# Hydrogen against carbon monoxide: comments on the temperature of equal reducing strength

Two separate gases are compared at the same temperature $T$. The first contains H₂ and H₂O with $a=p_{\mathrm{H_2}}/p_{\mathrm{H_2O}}$, the second CO and CO₂ with $b=p_{\mathrm{CO}}/p_{\mathrm{CO_2}}$. The line under comment is

$$T_\times=\frac{\Delta H}{\Delta S-R\ln(a/b)} .$$

Here $\Delta H$ and $\Delta S$ are the standard enthalpy and entropy of the shift reaction $\mathrm{CO+H_2O\to CO_2+H_2}$, per mole of reaction as written, and both are taken constant.

**Conventions.** All gases are ideal, water is a vapour, and one standard pressure $p^\circ$ serves for every gas. Each gas exchanges oxygen through its own pair of molecules, so carbon deposits and methane are excluded. An inert carrier such as argon may be present. "More reducing" means "of lower oxygen potential"; reaction rates do not enter.

## 1. The oxygen potential of a gas in which no O₂ is listed

**Problem.** Define the oxygen potential of the H₂/H₂O gas without adding O₂ to it, and show how it depends on $a$, on the total pressure and on the carrier.

**Solution.** The reaction $\mathrm{2H_2+O_2\to 2H_2O}$ fixes the chemical potential that O₂ must have to be in equilibrium with the gas: $\mu_{\mathrm{O_2}}=2\mu_{\mathrm{H_2O}}-2\mu_{\mathrm{H_2}}$. Counted from pure O₂ at $p^\circ$ and the same $T$, this is the oxygen potential

$$\mu_{\mathrm H}=2\mu_{\mathrm{H_2O}}-2\mu_{\mathrm{H_2}}-\mu^\circ_{\mathrm{O_2}} .$$

For ideal gases $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$. Let $G_{\mathrm H}$ be the standard Gibbs energy of $\mathrm{H_2+\tfrac12O_2\to H_2O}$. Then

$$\mu_{\mathrm H}=2G_{\mathrm H}-2RT\ln a .$$

The standard pressure has cancelled, because one H₂ is replaced by one H₂O. Compression or dilution with a carrier multiplies both partial pressures by the same factor, so it leaves $a$ and $\mu_{\mathrm H}$ unchanged.

The factor 2 belongs to the count per mole of O₂. The corresponding oxygen pressure is $p_{\mathrm{O_2}}=p^\circ\exp(\mu_{\mathrm H}/RT)$, which is proportional to $a^{-2}$.

## 2. Why the shift reaction appears, although the gases never meet

**Problem.** Write the oxygen potential of the CO/CO₂ gas and subtract it from that of the hydrogen gas.

**Solution.** With $G_{\mathrm C}$ for $\mathrm{CO+\tfrac12O_2\to CO_2}$, the argument of comment 1 gives

$$\mu_{\mathrm C}=2G_{\mathrm C}-2RT\ln b .$$

The difference $D=\mu_{\mathrm H}-\mu_{\mathrm C}$ contains $G_{\mathrm H}-G_{\mathrm C}$. Subtracting the oxidation of H₂ from that of CO removes the half mole of O₂ and leaves the shift reaction, so $G_{\mathrm C}-G_{\mathrm H}=\Delta G=\Delta H-T\Delta S$. Therefore

$$D=-2\left[\Delta H-T\Delta S+RT\ln(a/b)\right].$$

The shift reaction enters as a difference of two oxidations. No contact between the gases is needed for this step.

The sign of $D$ names the stronger reductant:

- $D>0$: the hydrogen gas has the higher oxygen potential, and CO is stronger.
- $D<0$: hydrogen is stronger.
- $D=0$: the two are equally reducing.

## 3. When the formula gives a temperature, and when it gives none

**Problem.** Solve $D=0$ for $T$. For an exothermic shift reaction, $\Delta H<0$, find the ratios $a/b$ for which a positive solution exists.

**Solution.** Setting the bracket to zero and collecting the terms in $T$ gives

$$\Delta H=T\left[\Delta S-R\ln(a/b)\right],$$

which is the formula for $T_\times$. With $\Delta H<0$, a positive temperature requires a negative denominator:

$$\frac ab>\exp\!\left(\frac{\Delta S}{R}\right).$$

If this fails, then $\Delta S-R\ln(a/b)\ge 0$, and

$$D=-2\Delta H+2T\left[\Delta S-R\ln(a/b)\right]>0$$

at every temperature. CO is then the stronger reductant throughout, and a negative value returned by the formula is no temperature of equality.

The equilibrium constant $K$ of the shift reaction shows the same bound. Equality means $a/b=K(T)$ with

$$K(T)=\exp\!\left(-\frac{\Delta H}{RT}+\frac{\Delta S}{R}\right).$$

For $\Delta H<0$ this falls as $T$ rises and tends to $\exp(\Delta S/R)$. A ratio at or below that limit is never reached.

For $a=b$ the condition becomes $\Delta S<0$. Under the two premises $\Delta H<0$ and $\Delta S<0$, equal ratios therefore have the crossing temperature $T_0=\Delta H/\Delta S$.

## 4. Which gas wins above the crossing

**Problem.** Show that hydrogen is the stronger reductant above $T_\times$ when $\Delta H<0$. Then examine what remains of the statement if $\Delta H$ and $\Delta S$ vary with temperature.

**Solution.** With constant $\Delta H$ and $\Delta S$, replace the bracket $\Delta S-R\ln(a/b)$ by $\Delta H/T_\times$:

$$D=2\Delta H\left(\frac{T}{T_\times}-1\right).$$

For $\Delta H<0$ this is positive below $T_\times$ and negative above it. Hydrogen is therefore stronger above the crossing, for equal and for unequal ratios, provided that the crossing exists.

Constancy is one premise, not two independent ones. With $\Delta C_p$ the heat capacity change of the reaction, $\mathrm d\Delta H/\mathrm dT=\Delta C_p$ and $\mathrm d\Delta S/\mathrm dT=\Delta C_p/T$. Over a range of temperature, either both quantities are constant or neither is.

When they vary, divide $D$ by $T$ and use the Gibbs–Helmholtz relation $\mathrm d(\Delta G/T)/\mathrm dT=-\Delta H/T^2$ at fixed $a$ and $b$:

$$\frac{\mathrm d}{\mathrm dT}\left(\frac DT\right)=\frac{2\,\Delta H(T)}{T^2}.$$

If $\Delta H(T)$ stays negative, $D/T$ decreases steadily and has at most one zero. Hydrogen is again stronger above that zero. The order of the gases around a crossing thus follows from the sign of the enthalpy, while the entropy helps to fix its position. The formula for $T_\times$ becomes an implicit equation, with $\Delta H$ and $\Delta S$ taken at $T_\times$ itself.

## 5. How the crossing moves when the gases are changed

**Problem.** Express the effect of $a/b$ on $T_\times$ in a form that is linear in $\ln(a/b)$, and find the slope of $T_\times$ itself.

**Solution.** The reciprocal of the formula is

$$\frac1{T_\times}=\frac{\Delta S}{\Delta H}-\frac{R}{\Delta H}\ln\frac ab .$$

For $\Delta H<0$ the second term grows with $\ln(a/b)$. Drier hydrogen therefore lowers the crossing temperature, and a CO gas with less CO₂ raises it. Multiplying $a$ and $b$ by the same factor greater than 1 leaves it in place, although both oxygen potentials fall.

Differentiation gives

$$\frac{\mathrm dT_\times}{\mathrm d\ln(a/b)}=\frac{RT_\times^2}{\Delta H}.$$

The slope is negative, and at fixed $\Delta H$ its size grows as $T_\times^2$. A given small relative error in $a/b$ therefore displaces a high crossing by more kelvins than a low one.

## 6. A test by mixing

**Problem.** Combine the two gases at temperature $T$ and constant total pressure. Show that at $T_\times$ no net shift reaction follows, and find its direction at other temperatures.

**Solution.** Take 1 mol of H₂O with $a$ mol of H₂, and 1 mol of CO₂ with $b$ mol of CO. Let $\xi$ be the extent of the shift reaction. The amounts are then $b-\xi$ of CO, $1-\xi$ of H₂O, $1+\xi$ of CO₂ and $a+\xi$ of H₂, all in mol. Their sum does not depend on $\xi$, so the total pressure drops out of the slope of the Gibbs energy $G$:

$$\frac{\mathrm dG}{\mathrm d\xi}=\Delta G+RT\ln\frac{(1+\xi)(a+\xi)}{(b-\xi)(1-\xi)} .$$

At $\xi=0$ the slope equals $\Delta G+RT\ln(a/b)=-D/2$. It vanishes at $T_\times$. The second derivative is $RT$ times the sum of the reciprocal amounts, hence positive, so this stationary point is the minimum. The gases mix without a net shift reaction.

If $D>0$, the slope at $\xi=0$ is negative and the reaction runs forward: CO takes oxygen from H₂O. If $D<0$, it runs backward: H₂ takes oxygen from CO₂. In each case the stronger reductant is oxidised by the product of the weaker one.

The forward reaction raises the ratio of H₂ to H₂O and lowers that of CO to CO₂. This lowers $\mu_{\mathrm H}$ and raises $\mu_{\mathrm C}$ until they meet, so the common final potential lies between the two initial ones. The backward reaction exchanges the roles and gives the same conclusion.

## 7. Why the oxide is missing from the formula

**Problem.** Let a dioxide MO₂ be reduced to its metal M, both pure condensed phases in their standard states. Find the driving force in each gas and the part played by the oxide.

**Solution.** Let $\mu_{\mathrm{ox}}$ be the standard Gibbs energy of $\mathrm{M+O_2\to MO_2}$. It is also the oxygen potential at which M and MO₂ coexist. For the reduction $\mathrm{MO_2+2H_2\to M+2H_2O}$ the Gibbs energy change is

$$\Delta G_{\mathrm{red,H}}=\mu_{\mathrm H}-\mu_{\mathrm{ox}},$$

and for CO it is $\mu_{\mathrm C}-\mu_{\mathrm{ox}}$. Reduction proceeds when the value is negative. The difference between the two values is $D$, from which the oxide has dropped out. The oxide decides whether a gas reduces it; it does not decide which gas is stronger.

The threshold ratios follow from $\mu_{\mathrm H}=\mu_{\mathrm{ox}}$ and $\mu_{\mathrm C}=\mu_{\mathrm{ox}}$:

$$a_{\mathrm{ox}}=\exp\frac{2G_{\mathrm H}-\mu_{\mathrm{ox}}}{2RT},\qquad b_{\mathrm{ox}}=\exp\frac{2G_{\mathrm C}-\mu_{\mathrm{ox}}}{2RT}.$$

Their quotient is $a_{\mathrm{ox}}/b_{\mathrm{ox}}=\exp(-\Delta G/RT)=K$. At $T_\times$, where $a/b=K$, it follows that $a/a_{\mathrm{ox}}=b/b_{\mathrm{ox}}$. Equally reducing gases stand in the same proportion to their own thresholds, although the ratios $a$ and $b$ may differ.

## 8. Hydrogen with $a=100$ against CO with $b=10$ over SnO₂

**Problem.** Find the crossing temperature for these gases. Compare their oxygen potentials with that of a model Sn/SnO₂ pair at 600 K, at the crossing and at 800 K.

**Solution.** The thermochemical values are assumed constants of a model, as follows.

| Reaction | Assumed enthalpy, kJ/mol | Assumed entropy, J/(mol K) |
|---|---:|---:|
| H₂ + ½O₂ → H₂O | −247 | −55 |
| CO + ½O₂ → CO₂ | −285 | −91 |
| Sn + O₂ → SnO₂ | −580 | −210 |

The model admits Sn and SnO₂ as the condensed phases and no other oxide of tin. The temperatures and potentials below belong to this model.

The second row minus the first gives $\Delta H$ = −38 kJ/mol and $\Delta S$ = −36 J/(mol K). The smallest ratio $a/b$ that still has to be exceeded for a crossing is $\exp(\Delta S/R)$ = 0.0132. The actual ratio is 10, so the crossing exists:

$$T_\times=\frac{\Delta H}{\Delta S-R\ln 10}.$$

The result is **$T_\times$ = 689 K**. Equal ratios would cross at $T_0$ = 1060 K. The tenfold larger ratio on the hydrogen side lowers the crossing by 366 K.

The oxygen potentials, in kJ per mole of O₂, are:

| $T$, K | $\mu_{\mathrm H}$ | $\mu_{\mathrm C}$ | $\mu_{\mathrm{ox}}$ |
|---:|---:|---:|---:|
| 600 | -473.9 | -483.8 | -454.0 |
| 689 | -471.0 | -471.0 | -435.3 |
| 800 | -467.3 | -455.0 | -412.0 |

CO is stronger in the first row and hydrogen in the last. Both gases lie below $\mu_{\mathrm{ox}}$ in every row. Since all three potentials are linear in $T$ here, both gases reduce the model oxide throughout the interval from 600 K to 800 K. The crossing changes the order of the gases, not the verdict on the oxide.

The line of the CO gas rises more steeply than that of the hydrogen gas and cuts it at $T_\times$, well below the line of the oxide. Plotted are the three oxygen potentials of the model against temperature, with $a$ = 100 and $b$ = 10 held fixed.

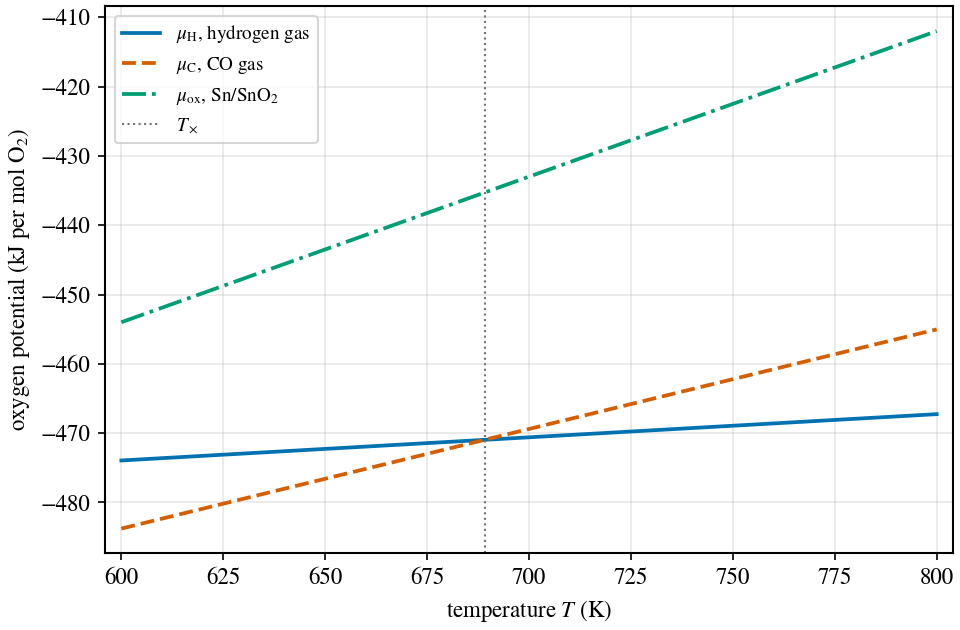

At $T_\times$ the thresholds are $a_{\mathrm{ox}}$ = 4.44 and $b_{\mathrm{ox}}$ = 0.444. Both gases exceed their thresholds by the factor 22.5.

The mixing test of comment 6 gives the same order. At 600 K the Gibbs energy is lowest at $\xi$ = 0.437 mol, so CO reduces water vapour. At 800 K the minimum lies at $\xi$ = −0.412 mol, so H₂ reduces CO₂.

To match the CO gas at 600 K, hydrogen would need $a=bK$ = 268. At 800 K the value 39.9 would suffice.

## 9. The same gases after they have reduced a film

**Problem.** Two identical SnO₂ films, each 50 nm thick and 100 cm² in area, are reduced completely at $T_\times$ in separate closed chambers. One chamber starts with 0.01 mol of the hydrogen gas, the other with 0.01 mol of the CO gas, without a carrier. Decide whether the gases are still equally reducing afterwards.

**Solution.** The films are taken as dense, with the bulk unit cell, and their dimensions refer to room temperature. The compiled room-temperature lattice constants are 4.73735 Å and 3.1864 Å (Hiroi 2015). The tetragonal rutile cell has the volume $V=\ell_a^2\ell_c$ and holds two formula units, each of which carries two oxygen atoms. With film thickness $d$, area $A$ and Avogadro constant $N_{\mathrm A}$, the oxygen atoms released amount to

$$w=\frac{4Ad}{N_{\mathrm A}V},$$

which is 4.64 × 10⁻⁵ mol. Each atom turns one H₂ into H₂O, or one CO into CO₂, so the total amount $n$ of gas in a chamber is conserved.

The hydrogen gas starts with $n/(1+a)$ of H₂O, the CO gas with $n/(1+b)$ of CO₂. Adding $w$ to each gives the final ratios

$$a'=\frac{n}{n/(1+a)+w}-1,\qquad b'=\frac{n}{n/(1+b)+w}-1 .$$

They are $a'$ = 67.8 and $b'$ = 9.47. Both still exceed the thresholds found in comment 8. The ratios fall steadily during the reaction, so the model allows both reductions to run to completion.

The quotient has dropped from 10 to $a'/b'$ = 7.16. The crossing temperature of the spent gases is

$$T'_\times=\frac{\Delta H}{\Delta S-R\ln(a'/b')},$$

or 726 K. The chambers are still at the lower temperature $T_\times$, so the spent CO gas is now the stronger reductant. Its oxygen potential lies below that of the spent hydrogen gas by

$$D'=-2RT_\times\ln\frac{a'/b'}{a/b},$$

which is 3.83 kJ per mole of O₂.

The cause is the small initial amount of water. The same $w$ is a fraction 0.469 of the H₂O present at the start, but a fraction 0.0511 of the CO₂. For the fresh gases the model gives equality at 689 K; holding that equality at this temperature during reduction requires that $a/b$ stay at its initial value.